Consider a one-sided planar junction whose depleted side has uniform net doping $N$ (donors minus acceptors) and permittivity $\varepsilon$. By Poisson's equation the field falls linearly from its peak $F_m$ to zero, with slope $eN/\varepsilon$. The voltage is the area of that triangle, so

$$F_m^2 = \frac{2eNV}{\varepsilon}.$$

The peak field therefore depends on doping and voltage only through the product $NV$.

Let electrons and holes ionize equally, with a coefficient $\alpha(F)$ set by the local field. A pair, its two carriers together crossing the whole layer, creates on average

$$P=\int \alpha\,dx=\frac{\varepsilon}{eN}\int_0^{F_m}\alpha(F)\,dF .$$

The integral is a function of $NV$ alone, and the prefactor supplies one more $1/N$. Hence

$$P(V,N)=\frac{1}{N}\,G(NV),\qquad P(2V,\,N/2)=2\,P(V,N).$$

Halving the doping at doubled voltage keeps the peak field but stretches the layer to twice its width, so every field value acts over twice the distance.

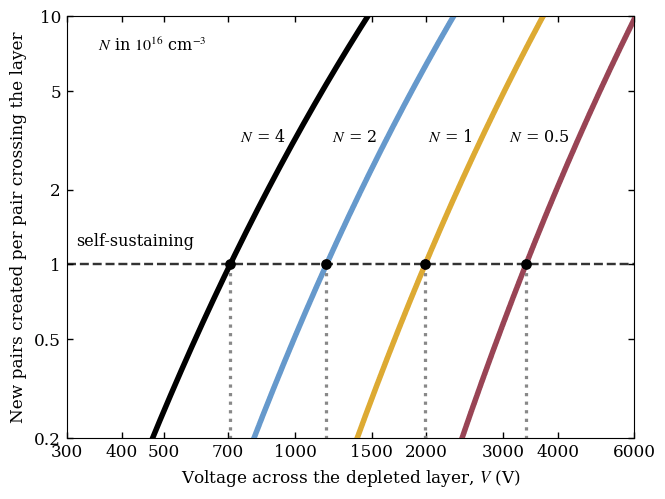

On logarithmic axes this relation is a rigid shift: each curve is its left-hand neighbour moved a factor of 2 to the right and a factor of 2 up. Check it by starting at the black curve's dot, doubling the voltage and going up to the light blue curve. It should read 2 there. No particular form of $\alpha(F)$ has been used so far.

The form of $\alpha$ sets the steepness. The curves use $\alpha=a\,e^{-b/F}$ with round model values, $a=4\times10^6$ cm⁻¹ and $b=18$ MV/cm, so their voltages are not ratings for a real device. When $F_m\ll b$, ionization is concentrated near the peak field, and to leading order

$$P\simeq\frac{2aV}{b}\,e^{-b/F_m},\qquad p\equiv\frac{\partial\ln P}{\partial\ln V}\simeq 1+\frac{b}{2F_m}.$$

As the voltage rises, $F_m$ grows and $p$ falls, which is why every curve leans over towards the top. For the yellow curve at its dot, $F_m=2.75$ MV/cm gives $p\approx4.3$. The drawing agrees: between $P=0.5$ and $P=2$, a fourfold rise, the voltage grows by a factor of about 1.4, so $p\approx\ln4/\ln1.4\approx4.1$.

Shift and steepness together fix the spacing of the dots. The avalanche sustains itself at $P=1$, where each pair replaces itself. Halving $N$ carries a dot to twice its voltage, but also up to $P=2$. Returning to the dashed line means sliding down the new curve, which gives back a factor of about $2^{1/p}$ in voltage. For the breakdown voltage $V_B$ this means

$$V_B\propto N^{-(1-1/p)}\approx N^{-3/4}.$$

The outermost dots test the exponent over the full eightfold range of doping: $8^{3/4}\approx4.8$, to be compared with the ratio of their voltages. A fixed critical field would have given a ratio of 8. The shortfall comes from the path length: a wider layer reaches $P=1$ at a lower peak field. Since $F_m\propto\sqrt{NV_B}$, that field varies only as about $N^{1/8}$.

The exponent is local, because $p$ at the dashed line increases as the doping falls. For a new doping the shift itself is the better tool, since it needs no power law.

Take $N=0.25\times10^{16}$ cm⁻³, for which no curve is drawn. Its breakdown condition, $P(V_B,0.25)=1$, is the same as

$$P(V_B/2,\;0.5)=\tfrac12 .$$

So find where the dark red curve crosses 0.5, read the voltage below that point, and double it. The result should be close to 5.8 kV.

The same number gives the thickness that the layer must have:

$$W=\sqrt{\frac{2\varepsilon V_B}{eN}}\approx 49\ \mu\text{m}.$$

In a thinner layer the depletion region reaches the far side before breakdown. The field profile is then no longer a full triangle, and the shift rule ceases to apply.